\section*{Leakage of a coupler with constant adiabaticity}

\subsection*{Conventions}

Two parallel, lossless waveguides each carry one forward mode, with local propagation constants $\beta_1(z)$ and $\beta_2(z)$. Fields vary as $e^{i\omega t}$, so a forward wave in an isolated guide $j$ varies as $e^{-i\beta_j z}$. The amplitudes are normalised so that $|a_j|^2$ is the power in guide $j$, and reflection is left out of the model. The common phase $\exp[-i\int(\beta_1+\beta_2)\,dz/2]$ is removed from both amplitudes, which leaves
\begin{equation}
\frac{d}{dz}\begin{pmatrix}a_1\\a_2\end{pmatrix}=-iH\begin{pmatrix}a_1\\a_2\end{pmatrix},\qquad
H=\begin{pmatrix}\delta&\kappa\\ \kappa&-\delta\end{pmatrix},\qquad
\delta=\frac{\beta_1-\beta_2}{2}.
\label{eq:cmt}
\end{equation}
The coupling $\kappa(z)\ge 0$ is real. Both $\kappa$ and $\delta$ vary smoothly, and they do not vanish at the same point. Define
\begin{equation}
g=\sqrt{\kappa^2+\delta^2}>0,\qquad \delta=g\cos\theta,\qquad \kappa=g\sin\theta,\qquad 0\le\theta\le\pi .
\label{eq:angle}
\end{equation}
This fixes the branch of $\tan\theta=\kappa/\delta$. The Pauli matrices are
\begin{equation}
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
A prime denotes $d/dz$.

\subsection*{Problem 1: the local supermodes}

Find the eigenvectors and eigenvalues of $H$ at fixed $z$. Which guide holds the upper supermode at $\theta=0$ and at $\theta=\pi$?

\paragraph{Solution.}
By \eqref{eq:angle}, $H=g(\cos\theta\,\sigma_z+\sin\theta\,\sigma_x)$. Its trace is zero and its determinant is $-g^2$, so its eigenvalues are $+g$ and $-g$. Try the vectors
\begin{equation}
v_+=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad
v_-=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.
\label{eq:super}
\end{equation}
The first component of $Hv_+$ is
\begin{equation}
g\left[\cos\theta\cos\tfrac{\theta}{2}+\sin\theta\sin\tfrac{\theta}{2}\right]=g\cos\tfrac{\theta}{2},
\end{equation}
and the second is $g[\sin\theta\cos(\theta/2)-\cos\theta\sin(\theta/2)]=g\sin(\theta/2)$. Hence $Hv_+=gv_+$. Since $H$ is symmetric, the orthogonal vector $v_-$ belongs to $-g$.

The propagation constants of the supermodes differ by $2g$. At $\theta=0$ the upper supermode is $v_+=(1,0)^T$, which is guide 1. At $\theta=\pi$ it is $v_+=(0,1)^T$, which is guide 2. Light that starts in guide 1 and ends in the upper supermode has therefore changed guides when $\theta$ has run from $0$ to $\pi$.

\subsection*{Problem 2: what couples the supermodes}

Let $b_+$ and $b_-$ be the amplitudes of the local supermodes. Derive their equation of motion, and show that it depends on the device through one ratio when the accumulated phase
\begin{equation}
G(z)=\int_0^z g(z_1)\,dz_1
\end{equation}
replaces $z$ as the coordinate.

\paragraph{Solution.}
Put the two supermodes into the columns of a rotation matrix and write $a=R(\theta)b$:
\begin{equation}
R(\theta)=\begin{pmatrix}\cos(\theta/2)&-\sin(\theta/2)\\ \sin(\theta/2)&\cos(\theta/2)\end{pmatrix},\qquad
R^THR=g\sigma_z .
\end{equation}
Since $R$ changes along the device, the product rule gives $R'b+Rb'=-iHRb$. Multiplication by $R^T$ from the left yields
\begin{equation}
b'=-ig\sigma_z b-R^TR'\,b,\qquad
R^TR'=\frac{\theta'}{2}\begin{pmatrix}0&-1\\1&0\end{pmatrix}=-\frac{i\theta'}{2}\sigma_y .
\end{equation}
The first term gives each supermode its own phase. The second term transfers amplitude between them, at a rate set by how fast the supermodes turn. Division by $G'=g$ gives
\begin{equation}
\frac{db}{dG}=-i\left(\sigma_z-\epsilon\,\sigma_y\right)b,\qquad
\epsilon=\frac{\theta'}{2g}.
\label{eq:moving}
\end{equation}
The ratio $\epsilon$ is the adiabaticity parameter: half the turning rate of $\theta$, divided by half the splitting of the supermodes. In components,
\begin{equation}
\frac{db_+}{dG}=-ib_++\epsilon b_-,\qquad
\frac{db_-}{dG}=ib_--\epsilon b_+ .
\end{equation}

\subsection*{Problem 3: leakage at constant $\epsilon$}

The taper is shaped so that $\epsilon$ is constant, and all power starts in the upper supermode. Find the power fraction $P$ in the lower supermode after a phase $G$.

\paragraph{Solution.}
With constant $\epsilon$, the matrix $M=\sigma_z-\epsilon\sigma_y$ in \eqref{eq:moving} is constant, and the solution is $b(G)=e^{-iMG}b(0)$. Because $\sigma_y$ and $\sigma_z$ anticommute and each squares to the identity, the cross terms in $M^2$ cancel:
\begin{equation}
M^2=(1+\epsilon^2)\,\mathbf 1\equiv\Omega^2\,\mathbf 1 .
\end{equation}
The even powers in the exponential series then sum to a cosine and the odd powers to a sine:
\begin{equation}
e^{-iMG}=\cos(\Omega G)\,\mathbf 1-\frac{i}{\Omega}\,M\sin(\Omega G).
\label{eq:prop}
\end{equation}
For $b(0)=(1,0)^T$ this gives
\begin{equation}
b_+=\cos(\Omega G)-\frac{i}{\Omega}\sin(\Omega G),\qquad
b_-=-\frac{\epsilon}{\Omega}\sin(\Omega G),
\end{equation}
and the leakage is
\begin{equation}
\boxed{P=\frac{\epsilon^2}{1+\epsilon^2}\,\sin^2\!\left(\sqrt{1+\epsilon^2}\;G\right)}
\label{eq:leak}
\end{equation}
The derivation places no limit on the size of $\epsilon$. Power conservation provides a check: $|b_+|^2+|b_-|^2=\cos^2(\Omega G)+(1+\epsilon^2)\sin^2(\Omega G)/\Omega^2=1$.

\subsection*{Problem 4: a fixed total turn}

The angle $\theta$ changes by a fixed total $\Theta$, with $0<\Theta\le\pi$. From here on $G$ denotes the phase accumulated over the whole device. Find the values of $G$ at which the leakage vanishes, and evaluate the first one for $\Theta=\pi$. Then find a value of $G$ beyond which the leakage stays below a chosen level $p$, with $0<p<1$.

\paragraph{Solution.}
Integration of $\theta'=2\epsilon g$ gives $\Theta=2\epsilon G$. A device with a larger accumulated phase thus has a smaller $\epsilon=\Theta/(2G)$, and $\epsilon$ and $G$ cannot be chosen independently. Define
\begin{equation}
\Phi=\Omega G=\sqrt{G^2+\Theta^2/4},\qquad
P=\frac{\Theta^2}{4}\,\frac{\sin^2\Phi}{\Phi^2}.
\label{eq:fixed}
\end{equation}
As $G\to0$, $P\to\sin^2(\Theta/2)$. For $\Theta=\pi$ this limit is 1: the light stays in guide 1 while the upper supermode moves to guide 2.

The leakage vanishes when $\Phi=m\pi$ with a positive integer $m$. The value $m=0$ is excluded because $\Phi>\Theta/2>0$. Therefore
\begin{equation}
G_m=\sqrt{m^2\pi^2-\Theta^2/4},\qquad m=1,2,\dots
\label{eq:nulls}
\end{equation}
For $\Theta=\pi$ the first null lies at
\begin{equation}
\boxed{G_1=\frac{\sqrt3}{2}\,\pi},\qquad \epsilon_1=\frac{\pi}{2G_1}=\frac{1}{\sqrt3}.
\label{eq:first}
\end{equation}
Inside this device the prefactor in \eqref{eq:leak} is $\epsilon_1^2/(1+\epsilon_1^2)=1/4$. Halfway through in phase, a quarter of the power is in the lower supermode, and the second half brings it back. The null is an interference effect.

A bound that does not use interference follows from $\sin^2\Phi\le1$. For $\Theta=\pi$ it reads $P\le(\pi^2/4)/(G^2+\pi^2/4)$, and the right-hand side falls as $G$ grows. Hence $P\le p$ for every
\begin{equation}
G\ge G_p=\frac{\pi}{2}\sqrt{\frac1p-1}.
\label{eq:env}
\end{equation}

\subsection*{Problem 5: two imperfections}

(a) A coupler is designed for the first null with $\Theta=\pi$, but $\kappa(z)$ and $\delta(z)$ are both too large by the same factor $1+x$, with $x>-1$. Find the leakage. Compare it, for small $x$, with a uniform coupler that has $\delta=0$, constant $\kappa=g$, and the shortest length for full transfer.

(b) The coupling does not vanish at the ends, so $\theta$ runs from $\theta_0$ to $\pi-\theta_0$ with $0<\theta_0<\pi/2$. The coupler sits at its first null, and the light is launched into guide 1. How much power remains in guide 1?

\paragraph{Solution.}
(a) The common factor leaves $\theta(z)$ unchanged and multiplies $g$, so $\epsilon$ remains constant along the device and $G=(1+x)G_1$. Insertion in \eqref{eq:fixed} gives
\begin{equation}
P(x)=\frac{\sin^2\!\left[\frac{\pi}{2}\sqrt{1+3(1+x)^2}\right]}{1+3(1+x)^2}.
\label{eq:error}
\end{equation}
The argument of the sine is $\pi$ at $x=0$, and its slope there is $3\pi/4$. To lowest order,
\begin{equation}
P(x)\simeq\frac14\left(\frac{3\pi x}{4}\right)^2=\frac{9\pi^2}{64}\,x^2 .
\end{equation}
In the uniform coupler, \eqref{eq:cmt} gives $a_1=\cos(gz)$, so full transfer first occurs at $gL=\pi/2$. With the scale error, the power left in guide 1 is
\begin{equation}
P_{\mathrm u}(x)=\cos^2\!\left[\tfrac{\pi}{2}(1+x)\right]=\sin^2\!\left(\tfrac{\pi x}{2}\right)\simeq\frac{\pi^2}{4}x^2 .
\label{eq:uniform}
\end{equation}
At equal $g$ the turning coupler is longer by the factor $\sqrt3$, and to lowest order its error is smaller by the factor $9/16$.

(b) The total turn is $\Theta=\pi-2\theta_0$. At the first null $\Phi=\pi$, and \eqref{eq:prop} reduces to $e^{-iMG}=-\mathbf 1$. This holds for any mixture of the two supermodes, including the mixture excited from guide 1. Back in the guide basis,
\begin{equation}
a(L)=-R(\pi-\theta_0)R^T(\theta_0)\begin{pmatrix}1\\0\end{pmatrix}
=-\begin{pmatrix}\cos(\pi/2-\theta_0)\\ \sin(\pi/2-\theta_0)\end{pmatrix}
=-\begin{pmatrix}\sin\theta_0\\ \cos\theta_0\end{pmatrix}.
\end{equation}
With $r=\tan\theta_0$, the ratio of coupling to $|\delta|$ at the ends, the power left in guide 1 is
\begin{equation}
|a_1(L)|^2=\sin^2\theta_0=\frac{r^2}{1+r^2}.
\label{eq:ends}
\end{equation}
A null in supermode leakage is therefore not a null in guide power unless the guides decouple at the ends.

\subsection*{Problem 6: a silicon nitride interlayer coupler}

A model coupler moves light at 1310 nm from a silicon nitride guide in a lower layer (guide 1) to one in an upper layer (guide 2). The effective indices of its two supermodes are assumed to differ by $\Delta n=$ 0.01 at every $z$. The widths and the lateral offset of the guides are assumed to be shaped so that
\begin{equation}
\delta=g\cos\frac{\pi z}{L},\qquad \kappa=g\sin\frac{\pi z}{L},\qquad 0\le z\le L .
\label{eq:profile}
\end{equation}
Find the length of the first null and tabulate the profile. Compare the length with the one that \eqref{eq:env} requires for $p=$ 0.001. Evaluate the effect of a scale error of magnitude 0.1, and of an assumed end ratio $r=$ 0.1.

\paragraph{Solution.}
The profile has $\theta=\pi z/L$ and constant $g$, so $\epsilon=\pi/(2gL)$ is constant and $\Theta=\pi$. The supermode splitting is $2g=2\pi\Delta n/\lambda$, which gives $g=\pi\Delta n/\lambda=$ 24.0 mm$^{-1}$. With $G=gL$, the first null \eqref{eq:first} requires
\begin{equation}
L_1=\frac{\sqrt3\,\pi}{2g}=\frac{\sqrt3\,\lambda}{2\Delta n}.
\end{equation}
The model coupler is 113 µm long. The uniform coupler with the same $g$ needs 65.5 µm.

Along the device $\Omega G(z)=\pi z/L_1$, so the fraction in the lower supermode is $\frac14\sin^2(\pi z/L_1)$:

\begin{center}
\begin{tabular}{cccc}
$z/L_1$ & $\delta$ (mm$^{-1}$) & $\kappa$ (mm$^{-1}$) & lower supermode\\ \hline
0 & 24.0 & 0 & 0\\
1/4 & 17.0 & 17.0 & 1/8\\
1/2 & 0 & 24.0 & 1/4\\
3/4 & −17.0 & 17.0 & 1/8\\
1 & −24.0 & 0 & 0
\end{tabular}
\end{center}

The bound \eqref{eq:env} asks for $L_p=G_p/g=$ 2070 µm, which is 18.2 times $L_1$. The additional length buys a guarantee that holds for every larger $G$, whereas the short design relies on hitting the null.

How much light leaks into the lower supermode if the device is not exactly as long as the null requires? The plot shows the leakage $P$ at the end of the device and its bound from $\sin^2\Phi\le1$ against the device length $L$, with $\Theta=\pi$ and $g=$ 24.0 mm$^{-1}$ held fixed. The leakage vanishes at $L_1$ and returns on either side of it, while the maxima between the later nulls become lower as the bound falls.

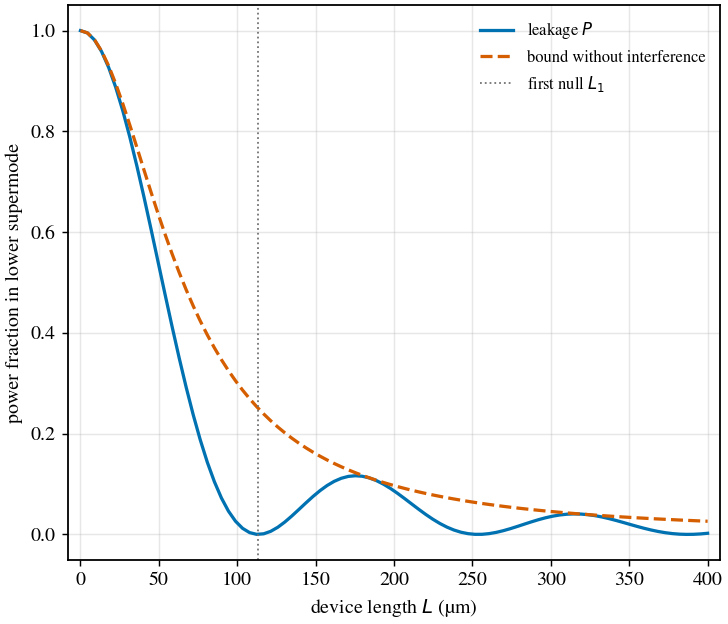

For a common scale error, \eqref{eq:error} and \eqref{eq:uniform} give the power left in guide 1:

\begin{center}
\begin{tabular}{ccc}
$x$ & turning coupler (\%) & uniform coupler (\%)\\ \hline
$-$0.1 & 1.55 & 2.45\\
$+$0.1 & 1.20 & 2.45
\end{tabular}
\end{center}

The turning coupler leaves less power behind for both signs of the error.

For the end ratio $r$, the profile becomes $\theta=\theta_0+(\pi-2\theta_0)z/L$ with $\theta_0=\arctan r$ and the same constant $g$. Equation \eqref{eq:nulls} with $m=1$ then gives
\begin{equation}
L=\frac1g\sqrt{\pi^2-\left(\frac{\pi}{2}-\theta_0\right)^2},
\end{equation}
or 116 µm. By \eqref{eq:ends}, 0.990 \% of the launched power remains in the lower guide, although the transfer between supermodes cancels over the full length.